Optical constants of an EUV absorber from one weak reflection and two transmissions

1. Model and conventions

A plane wave of wavelength λ = 13.5 nm and wavenumber k = 2π/λ falls from vacuum on a model absorber that stands for the tantalum nitride layer of an EUV mask. The absorber is homogeneous, isotropic and nonmagnetic, with flat, abrupt surfaces and no overlayer.

Fields vary in time as exp(−iωt), and the refractive index is

n = 1 − δ + iβ, with β > 0.

A wave in the material then varies as exp(inkz), and its intensity falls as exp(−2kβz). The unknowns δ and β are the same in all samples. The sign of δ is left open.

2. Data and problem

The readings were made up for this exercise and rounded as data are. What is inferred from them belongs to the model and is not a measured property of tantalum nitride.

(a) A sample thick enough to count as a half-space has the normal-incidence reflectance R = 0.00112, with a relative uncertainty u_R = 2 %.

(b) Two free-standing films of thicknesses L₁ = 20 nm and L₂ = 60 nm transmit T₁ = 0.520 and T₂ = 0.141 at normal incidence. Each transmittance has a relative uncertainty u_T = 1 %, and each thickness an uncertainty σ_L = 0.3 nm.

(c) At a grazing angle θ = 15°, measured from the surface, the thick sample reflects s-polarised light with R_s = 0.35 ± 0.01.

Uncertainties are standard deviations, the errors are independent, and λ and θ are taken as free of error.

Find δ and β, their uncertainties and their correlation. Decide whether the leading-order formula for R is adequate for these data.

3. Reflectance of one interface

Let a wave of unit amplitude pass at normal incidence from medium 1 into medium 2, with reflected amplitude r and transmitted amplitude τ. Continuity of the tangential electric and magnetic fields gives

1 + r = τ and n₁(1 − r) = n₂τ,

so r = (n₁ − n₂)/(n₁ + n₂). With R = |r|²,

R = [(δ₁ − δ₂)² + (β₁ − β₂)²]/[(2 − δ₁ − δ₂)² + (β₁ + β₂)²].   (1)

When all δ and β are small compared with 1, the denominator tends to 4, and to leading order

R ≈ [(δ₁ − δ₂)² + (β₁ − β₂)²]/4.   (2)

The next order multiplies (2) by 1 + δ₁ + δ₂. With vacuum as medium 1, R is the reflected fraction of the power, and the two formulas become

R = (δ² + β²)/[(2 − δ)² + β²] ≈ (δ² + β²)/4.   (3)

If |δ| and β are at most m, with m < 1, the full form of (3) gives R ≤ 2m²/(2 − m)². For m = 0.1 this bound is 0.554 %. A single surface of such weak contrast therefore cannot serve as a mirror at normal incidence.

Reading (a) supplies one equation for two unknowns. At leading order it places (δ, β) on a circle of radius 2√R about the origin, so a second kind of reading is needed.

4. Absorption from the two films

Entering and leaving a film multiplies the amplitude by (1 + r)(1 − r). Each internal round trip multiplies it by w = r² exp(2inkL). Summing the geometric series in w gives

T = |1 − r²|² exp(−2kβL)/|1 − w|².   (4)

The surface factor |1 − r²|² cancels in T₁/T₂. Dropping w and writing ΔL = L₂ − L₁,

β = ln(T₁/T₂)/(2kΔL) = 0.0351.   (5)

Since |w| ≤ R, the dropped factor changes each ln T by at most −2 ln(1 − R). The resulting error in β is at most −2 ln(1 − R)/(kΔL) = 1.2 × 10⁻⁴.

5. Refraction from the reflectance

The leading-order form of (3) gives

|δ| ≈ δ₀ = √(4R − β²) = 0.0570.

To invert the full form, clear its denominator:

(1 − R)(δ² + β²) + 4Rδ − 4R = 0.   (6)

Completing the square turns this into

(δ + a)² + β² = ρ², with a = 2R/(1 − R) and ρ = 2√R/(1 − R).

The circle is thus centred at δ = −a. A solution requires β ≤ ρ, which the data satisfy, since ρ = 0.0670. With s = √(ρ² − β²), the two roots are

δ₊ = −a + s = 0.0549 and δ₋ = −a − s = −0.0594.   (7)

Both reproduce reading (a) and the ratio used in (5). Reading (c) decides between them. The wavevector component along the surface is conserved, so the normal components are k sin θ in vacuum and kq in the absorber, where q = √(n² − cos²θ) and Im q > 0. For s polarisation the matching of section 3 holds with sin θ and q in place of n₁ and n₂:

R_s = |(sin θ − q)/(sin θ + q)|².

The root δ₊ predicts R_s = 0.346, within one standard deviation of the reading. The root δ₋ predicts 0.0814, which lies 27 standard deviations from the reading. We take δ = δ₊ and make no further use of reading (c).

As a check, inserting δ₊ and β into (4) gives T₁ = 0.5198 and T₂ = 0.1411. Each agrees with its reading within the uncertainty, although (5) used their ratio alone.

6. How the errors carry through

We propagate errors to first order. Differentiating (5),

dβ = (dT₁/T₁ − dT₂/T₂)/(2kΔL) − β(dL₂ − dL₁)/ΔL.

A calibration factor common to both transmittances cancels. The independent errors add in quadrature:

σ_β² = 2u_T²/(2kΔL)² + 2β²σ_L²/ΔL².   (8)

The transmittances contribute 3.8 × 10⁻⁴ to σ_β and the thicknesses 3.7 × 10⁻⁴, which combine to σ_β = 5.3 × 10⁻⁴. The bound on the multiple-reflection error from section 4 is less than a quarter of this.

Differentiating (6) and using δ + a = s gives

dδ = A dR − B dβ,

with

A = [(2 − δ)² + β²]/[2(1 − R)s] = 33.2 and B = β/s = 0.614.

At leading order A = 2/δ and B = β/δ. A relative error in R then appears in δ multiplied by (1 + β²/δ²)/2, so δ is poorly determined when absorption dominates the contrast. The full coefficients diverge as s → 0, where the two roots (7) merge.

Since (5) does not involve reading (a), the errors of R and β are independent. With σ_R = u_R R,

σ_δ² = (Aσ_R)² + (Bσ_β)² and cov(δ, β) = −Bσ_β².   (9)

The two contributions to σ_δ are Aσ_R = 7.4 × 10⁻⁴ and Bσ_β = 3.3 × 10⁻⁴. The reflectance accounts for 84 % of the variance. Shifting R or β by one standard deviation in either direction and solving (7) again reproduces these linear shifts with a largest relative deviation of 1.0 %.

The inferred parameters are

δ = 0.0549 ± 0.0008,
β = 0.0351 ± 0.0005,

with the correlation coefficient −Bσ_β/σ_δ = −0.40. It is negative because, at fixed R, a larger β leaves less of the contrast to δ.

The leading-order value δ₀ exceeds δ₊ by 0.00215. This is close to 2R = 0.00224, the displacement of the circle's centre to first order in R. The excess amounts to 2.7 times σ_δ and does not shrink when readings are averaged. At the precision of these data, δ has to be taken from (7).

As δ is varied at fixed β = 0.0351, the full and leading-order forms of (3) trace the two curves in the figure. The full form meets the reading R = 0.112 % at the two roots δ₋ and δ₊, between which reading (c) decides. The leading-order curve meets it to the right of each root by about 2R, so it overestimates |δ| at δ₊ and underestimates it at δ₋.

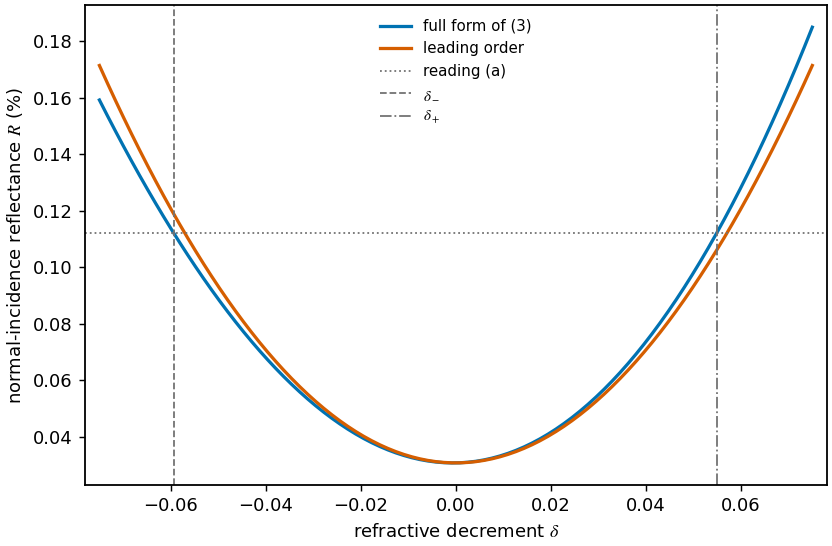

7. Consequence for an absorber layer

Consider propagation down and back through a thickness h at normal incidence, leaving out the interface factors. Relative to the same path in vacuum, the amplitude is multiplied by

exp[2i(n − 1)kh] = exp(−2ikδh) exp(−2kβh).

The phase difference reaches π in magnitude at h = λ/(4δ). The relative uncertainty of this thickness is σ_δ/δ, which gives h = 61.5 ± 0.9 nm. The intensity fraction remaining after that round trip is

Q = exp(−2πβ/δ) = 1.8 %.

Differentiating ln Q and using (8) and (9),

(σ_Q/Q)² = (2πβ/δ)² [σ_β²/β² + σ_δ²/δ² − 2 cov(δ, β)/(βδ)].

The relative uncertainty of Q is 10.1 %. Omitting the covariance would give 8.5 %, an underestimate, because an error that raises β also lowers δ, and both changes increase β/δ.